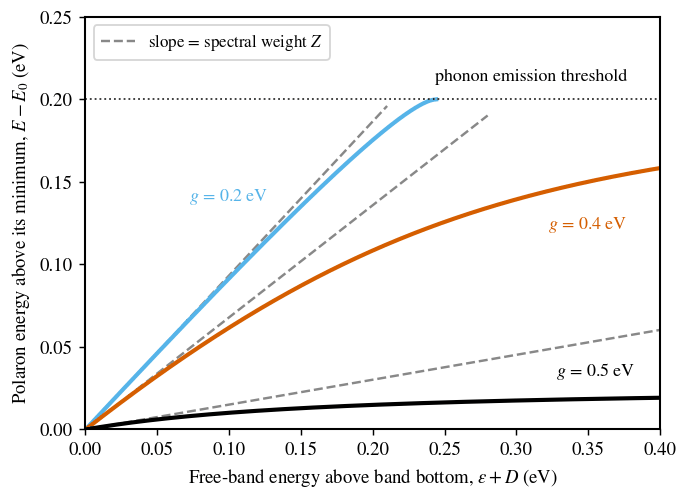

An electron moving through a crystal can distort the lattice around it and carry the distortion along. The combined object is called a polaron, and two quite different experiments can examine it.

One is cyclotron resonance. In a magnetic field $B$ an electron of mass $m$ circles at the frequency $eB/2\pi m$, which is 280 GHz for a free electron at 10 tesla. A heavier particle circles more slowly, so the absorbed frequency gives the polaron mass $m^*$.

The other is inverse photoemission: electrons are sent into an empty band and the emitted light is recorded. In principle, an electron added with a definite momentum gives a sharp peak, where the polaron forms without leftover vibrations, and a remainder at lower photon energy, where vibrations have kept part of the energy. The peak's share of the total area is the spectral weight $Z$. The first experiment times an orbit and the second compares areas, yet the figure ties their results together.

It shows a model calculation for a single electron at zero temperature. Each lattice site has its own oscillator with an energy quantum, or phonon, of 0.2 eV, and $g$ sets how strongly the electron pushes on it. Horizontally runs the energy $\varepsilon$ the electron would have in a rigid lattice, counted from the band bottom at $-D$, with $D=1$ eV. Vertically runs the polaron's energy $E$ above its minimum $E_0$.

Near the band bottom, energy grows as momentum squared divided by twice the mass. At equal momentum, then, the initial slope of a solid curve is $m/m^*$, with $m$ the rigid-lattice mass. The dashed lines were drawn with a slope taken from the other quantity, $Z$. In the lower left corner, each one touches its curve:

$$\frac{m}{m^*}=Z.$$

The reason lies in what the polaron is made of. Part of its quantum state, a share $Z$, is an electron with no phonons present. In the rest, phonons have taken up some of the momentum, and in this model the energy effect of that part does not depend on the total momentum. Raise the band energy slightly, and only the share $Z$ of the rise is passed on.

This makes one measurement a forecast of the other. The dashed line beside the orange curve climbs to about 0.19 eV at 0.28 eV, so $Z\approx0.68$. If $m$ is the free-electron mass, the resonance at 10 tesla should move from 280 to about 190 GHz. For the black curve, take the height at which its dashed line meets the right edge, divide by 0.40 eV and multiply by 280 GHz. The resonance has dropped to roughly 40 GHz, although $g$ has risen by only a quarter. A quantum of 280 GHz radiation carries about 0.001 eV, so the experiment probes just that corner where line and curve coincide.

The rule also works away from the corner, with the local slope giving the weight of the state at that point. Follow the blue curve to its upper end and watch its direction. There the polaron has almost enough energy to release a real phonon, and its sharp peak should fade away just where its energy stops responding to the band energy.

For a real crystal, $m$ can be calculated with the atoms held still. What if the measured $m^*$ then gives a ratio $m/m^*$ that disagrees with the measured $Z$? That would be informative too. The model treats the lattice's effect on the electron as independent of momentum, which becomes exact only when every site has very many neighbours. In ionic crystals the electron also pulls on distant ions, and momentum matters. For weak coupling of that kind, the standard theory of Fröhlich's polaron, with a coupling number $\alpha$, gives

$$\frac{m}{m^*}\approx1-\frac{\alpha}{6},\qquad Z\approx1-\frac{\alpha}{2}.$$

The peak then loses weight three times as fast as the slope falls. At $\alpha=0.3$ the slope would be 0.95 and the weight 0.85, and a dashed line drawn with slope $Z$ would leave its curve right from the origin. With the rigid-lattice mass as the common reference, a frequency and a ratio of areas can therefore reveal something neither shows alone: whether the lattice's response depends on the electron's momentum.